# Critical point of radiation-pressure bistability

**Conventions.** All rates and frequencies in formulas are angular. The laser detuning is $\Delta=\omega_L-\omega_c$, where $\omega_c$ is the cavity resonance without any light force. The rate $\kappa>0$ is the full energy decay rate, so the energy of an undriven cavity falls as $e^{-\kappa t}$ and its amplitude as $e^{-\kappa t/2}$. The intracavity photon number is $n=|a|^2$.

**Premises.** One optical mode is driven, one mechanical mode responds, and radiation pressure is the sole source of a light-dependent frequency shift. Light and motion are described by their mean amplitudes, without fluctuations. The mechanical mode is linear, with frequency $\Omega>0$ and damping rate $\Gamma>0$.

**Result to be built.** With $g_0$ the single-photon coupling rate, three steady photon numbers exist for a suitable drive if and only if

$$\Delta<-\frac{\sqrt3}{2}\kappa .$$

The three-valued region starts from a point at $\Delta_c=-\sqrt3\,\kappa/2$, where

$$n_c=\frac{\kappa\,\Omega}{2\sqrt3\,g_0^2}.$$

## Problem 1: From two disks to one coupling rate

Two equal disks lie one above the other, separated by a gap $d$. Each carries an optical mode of frequency $\omega_0$, and the modes exchange light at the rate $J(d)=J_0e^{-d/\ell}$. Each disk has motional mass $m$ and mechanical frequency $\Omega$. Find the optical frequencies, the coupling to the gap and the mass that belongs to the gap coordinate.

### Solution

The two optical amplitudes obey a coupled-mode problem with the frequency matrix

$$\begin{pmatrix}\omega_0&-J\\-J&\omega_0\end{pmatrix}.$$

Its eigenvalues are $\omega_0-J$ for the even combination and $\omega_0+J$ for the odd one. Take the even mode, and let $x$ be the reduction of the gap. Then

$$\omega(x)=\omega_0-J_0e^{-(d-x)/\ell}.$$

To first order in $x/\ell$ this is

$$\omega(x)=\omega_c-Gx,\qquad \omega_c=\omega_0-J(d),\qquad G=\frac{J(d)}{\ell}.$$

At fixed photon number the light energy is $\hbar\omega(x)n$. The force along $x$ is minus its derivative, $F=\hbar Gn$. It is positive and pulls the disks together.

Let $x_1$ and $x_2$ be the displacements of the disks toward each other, so that $x=x_1+x_2$. Each disk feels the force $F$. Adding the two equations of motion and dividing by 2 gives

$$\frac m2\left(\ddot x+\Gamma\dot x+\Omega^2x\right)=\hbar Gn .$$

The gap coordinate therefore has the reduced mass $m_r=m/2$. Its zero-point amplitude and the single-photon coupling rate are

$$x_{\rm zp}=\sqrt{\frac{\hbar}{2m_r\Omega}},\qquad g_0=Gx_{\rm zp}.$$

## Problem 2: The static shift

Find how far $n$ photons pull the cavity resonance in the steady state. Does the odd optical mode shift in the opposite direction?

### Solution

Setting the time derivatives to zero gives

$$x=\frac{\hbar Gn}{m_r\Omega^2}.$$

The resonance moves down by $u=Gx$. Since $\hbar/m_r=2\Omega x_{\rm zp}^2$,

$$u=Sn,\qquad S=\frac{\hbar G^2}{m_r\Omega^2}=\frac{2g_0^2}{\Omega}.$$

Here $S$ is the downward shift per photon.

For the odd mode, $G$ is replaced by $-G$. The force then opens the gap, and opening the gap lowers the odd-mode frequency $\omega_0+J$. Both signs cancel in $G^2$, so the odd mode also shifts down by $Sn$. This is why the multivalued region will lie at negative detuning for either mode.

## Problem 3: An equation for the photon number

The cavity is driven with a constant amplitude $\eta$. Derive the equation for the steady photon number and connect $|\eta|^2$ to the power $P$ in a waveguide that couples to the cavity at the energy rate $\kappa_e$.

### Solution

In the frame that rotates at $\omega_L$, the amplitude obeys

$$\dot a=\left[i(\Delta+u)-\frac{\kappa}{2}\right]a+\eta .$$

The plus sign before $u$ follows from $\omega_L-(\omega_c-u)=\Delta+u$. In the steady state

$$a=\frac{\eta}{\kappa/2-i(\Delta+Sn)} .$$

Taking the squared modulus and writing $Y=|\eta|^2$ gives

$$Y(n)=n\left[\frac{\kappa^2}{4}+(\Delta+Sn)^2\right].$$

This is a cubic in $n$, but it gives the drive $Y$ as a single-valued function of $n$. The question "how many photon numbers belong to one drive?" becomes "how often does the curve $Y(n)$ reach one height?"

The waveguide delivers photons at the rate $P/(\hbar\omega_L)$. With the input-output relation $|\eta|^2=\kappa_eP/(\hbar\omega_L)$,

$$P=\frac{\hbar\omega_L}{\kappa_e}\,Y .$$

## Problem 4: Where the curve folds

Find all detunings for which some drive admits three photon numbers. Then find the width of the three-valued drive interval.

### Solution

The slope of the curve is

$$\frac{dY}{dn}=3S^2n^2+4\Delta Sn+\Delta^2+\frac{\kappa^2}{4}.$$

Its zeros are

$$Sn_\pm=\frac{-2\Delta\pm r}{3},\qquad r=\sqrt{\Delta^2-\frac34\kappa^2}.$$

There are three cases away from the borders:

- **$|\Delta|<\sqrt3\,\kappa/2$.** The zeros are not real. The slope is positive everywhere, and each drive has one photon number.
- **$\Delta>\sqrt3\,\kappa/2$.** The zeros are real, but their sum is negative and their product positive. Both lie at $n<0$, so the curve rises for all physical $n$.
- **$\Delta<-\sqrt3\,\kappa/2$.** Both zeros are positive. The curve rises from $Y(0)=0$ to a maximum at $n_-$, falls to a minimum at $n_+$ and then rises without bound.

In the last case each drive with $Y(n_+)<Y<Y(n_-)$ has three photon numbers. At the positive border $\Delta=\sqrt3\,\kappa/2$ the double zero lies at negative $n$, so the curve is again single-valued. The negative border is treated in Problem 5.

For the width of the interval, factor the slope as $3S^2(n-n_-)(n-n_+)$ and integrate it between the two zeros. With $h=n_+-n_-=2r/(3S)$,

$$Y(n_-)-Y(n_+)=\frac{S^2h^3}{2}=\frac{4}{27S}\left(\Delta^2-\frac34\kappa^2\right)^{3/2}.$$

The interval closes as the detuning approaches $-\sqrt3\,\kappa/2$ from below.

## Problem 5: The critical point

Find the photon number and the drive at which the two folds meet. How does $n$ depend on the drive at this detuning?

### Solution

The folds meet when $r=0$, with $\Delta_c=-\sqrt3\,\kappa/2$. Then

$$Sn_c=-\frac{2\Delta_c}{3}=\frac{\kappa}{\sqrt3}.$$

Inserting $S=2g_0^2/\Omega$ gives

$$n_c=\frac{\kappa\,\Omega}{2\sqrt3\,g_0^2}.$$

The shifted detuning is

$$\Delta_c+Sn_c=-\frac{\sqrt3}{2}\kappa+\frac{\kappa}{\sqrt3}=-\frac{\kappa}{2\sqrt3}.$$

The laser is still below the displaced resonance. The critical drive follows from the cubic:

$$Y_c=n_c\left(\frac{\kappa^2}{4}+\frac{\kappa^2}{12}\right)=\frac{\kappa^2n_c}{3}=\frac{\kappa^3}{3\sqrt3\,S}.$$

At $\Delta=\Delta_c$ the entire cubic can be rewritten as

$$Y-Y_c=S^2(n-n_c)^3 .$$

Each drive therefore has one photon number even at the critical detuning:

$$n=n_c+\sqrt[3]{\frac{Y-Y_c}{S^2}},$$

with the real cube root. The response $dn/dY$ diverges at $Y_c$. Three different photon numbers require a detuning below $\Delta_c$.

The curve at $\Delta=\Delta_c$ rises throughout and is level only at the critical point, whereas the curve at $\Delta=-5\kappa/4$ folds and meets the marked drive $SY/\kappa^3=1/3$ three times. The scaled drive $SY/\kappa^3$ is plotted against the scaled photon number $Sn/\kappa$, with the detuning held fixed along each curve. At $\Delta=-3\kappa/4$, above $\Delta_c$, the curve meets the same drive only once.

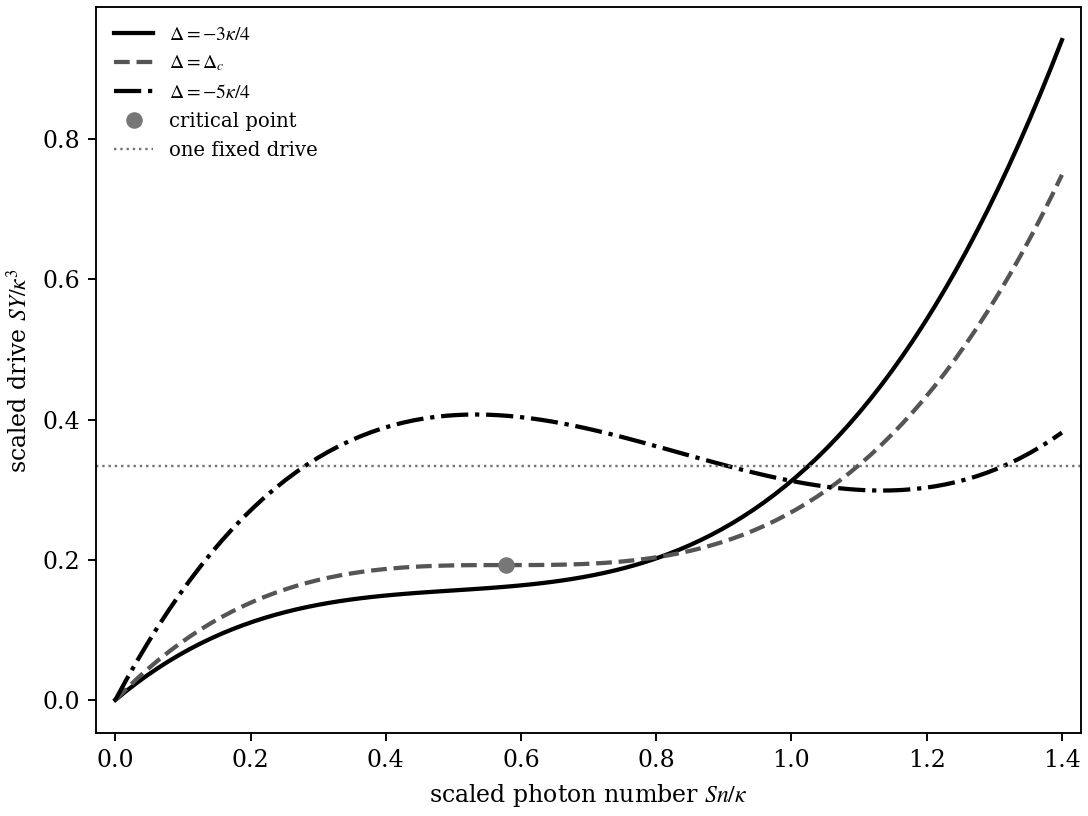

## Problem 6: Are two of the three states stable?

Three steady states do not by themselves make a bistable device. Linearise the coupled motion and determine which states survive a small disturbance.

### Solution

The shift $u$ and the cavity amplitude obey

$$\ddot u+\Gamma\dot u+\Omega^2u=\Omega^2S|a|^2,\qquad \dot a=\left[i(\Delta+u)-\frac{\kappa}{2}\right]a+\eta .$$

Write $\delta=\Delta+Sn$ for the detuning from the displaced resonance. Small deviations that vary as $e^{st}$ lead to the characteristic equation

$$\left(s^2+\Gamma s+\Omega^2\right)\left[\left(s+\frac{\kappa}{2}\right)^2+\delta^2\right]+2\Omega^2Sn\delta=0 .$$

The second term is the feedback loop: motion changes the photon number, and the photon number changes the force. At $s=0$ the left side equals

$$\Omega^2\left(\frac{\kappa^2}{4}+\delta^2+2Sn\delta\right)=\Omega^2\frac{dY}{dn}.$$

**Middle state.** Here $dY/dn<0$, so the left side is negative at $s=0$. It tends to $+\infty$ for large positive $s$, which forces a positive real root in between. The middle state is unstable.

**States with $dY/dn>0$ and $\delta<0$.** Set $K=-2\Omega^2Sn\delta>0$, so that the characteristic equation reads

$$\left(s^2+\Gamma s+\Omega^2\right)\left[\left(s+\frac{\kappa}{2}\right)^2+\delta^2\right]=K .$$

Raise the right side from zero to $K$ while holding $\delta$ fixed. At zero all four roots have negative real parts. The roots move continuously, so an instability requires a root on the imaginary axis, $s=i\omega$.

For $\omega>0$ the two factors have imaginary parts $\Gamma\omega$ and $\kappa\omega$. Both are positive, so each factor has a phase strictly between $0$ and $\pi$. The phase of the product lies strictly between $0$ and $2\pi$, and the product cannot be a positive real number. Complex conjugation covers $\omega<0$. A crossing at $\omega=0$ requires a right side equal to $\Omega^2(\kappa^2/4+\delta^2)$, but $dY/dn>0$ means that $K$ is smaller than this value. These states are stable.

**Consequence.** For $\Delta<\Delta_c$ we have $r<-\Delta$, hence $Sn_+<-\Delta$. For drives just above $Y(n_+)$, the lower and the upper state both have $\delta<0$ and a positive slope. Thus every detuning below $\Delta_c$ has a range of drives with two stable states. The critical point is the onset of bistability.

## Problem 7: A coupled silicon nitride double-disk resonator

Apply the result to a model of two stacked silicon nitride disks, driven in the even optical mode. Find the critical detuning, photon number and waveguide power. Then find the bistable power interval at $\Delta=-\kappa$.

The wavelength and the gap are given conditions. All other entries are assumed model parameters.

| Quantity | Value | Status |
|---|---|---|
| laser wavelength | 1550 nm | given |
| gap $d$ | 150 nm | given |
| $J_0/2\pi$ | 10 THz | assumed |
| decay length $\ell$ | 150 nm | assumed |
| motional mass $m$ of each disk | 2 × 10⁻¹³ kg | assumed |
| $\Omega/2\pi$ | 8 MHz | assumed |
| $\kappa/2\pi$ | 200 MHz | assumed |
| $\kappa_e/\kappa$ | 0.5 | assumed |

### Solution

**Coupling.** Problem 1 gives $G/2\pi=$ 24.5 GHz/nm. With $m_r=m/2$, the zero-point amplitude is 3.24 × 10⁻¹⁵ m, and $g_0/2\pi=$ 79.4 kHz. The shift per photon is $S/2\pi=$ 1.58 kHz.

**Critical point.** The results of Problem 5 become:

| Critical quantity | Formula | Model value |
|---|---|---|
| detuning $\Delta_c/2\pi$ | $-\sqrt3\,\kappa/(4\pi)$ | −173 MHz |
| photon number $n_c$ | $\kappa\Omega/(2\sqrt3\,g_0^2)$ | 7.32 × 10⁴ |
| gap reduction $x_c$ | $\kappa/(\sqrt3\,G)$ | 4.71 pm |
| waveguide power $P_c$ | $\hbar\omega_L\kappa^3/(3\sqrt3\,S\kappa_e)$ | 7.86 × 10⁻⁶ W |

The gap reduction does not contain the mechanical stiffness. The resonance must move by $\kappa/\sqrt3$, and $G$ alone converts this shift into a distance. A softer mechanical mode at the same $G$ reaches that distance with fewer photons.

**Bistable interval at $\Delta=-\kappa$.** This detuning lies below $\Delta_c$, and $r=\kappa/2$. The folds are at

$$Sn_-=\frac{\kappa}{2},\qquad Sn_+=\frac56\kappa .$$

The corresponding drives are

$$Y(n_-)=\frac{\kappa^3}{4S},\qquad Y(n_+)=\frac56\cdot\frac{5}{18}\,\frac{\kappa^3}{S}.$$

In the model, three steady states exist for waveguide powers between 9.453 × 10⁻⁶ W and 1.021 × 10⁻⁵ W.

To check stability over the entire interval, factor the cubic at its upper end. With $v=Sn/\kappa$,

$$v\left[\frac14+(v-1)^2\right]-\frac14=\left(v-\frac12\right)^2(v-1).$$

The upper state reaches $v=1$, that is $\delta=0$, exactly at the upper end. Inside the interval both outer states have $\delta<0$ and positive slope, so Problem 6 makes both stable. The entire open interval is bistable.

**Check of the linear coupling.** Within this interval the gap reduction stays below $\kappa/G$. The exponential model then changes $G$ by a relative amount below $e^{\kappa/J(d)}-1=$ 5.4 × 10⁻⁵. This is less than one part in a thousand, which supports the linear expansion of Problem 1 for these parameters.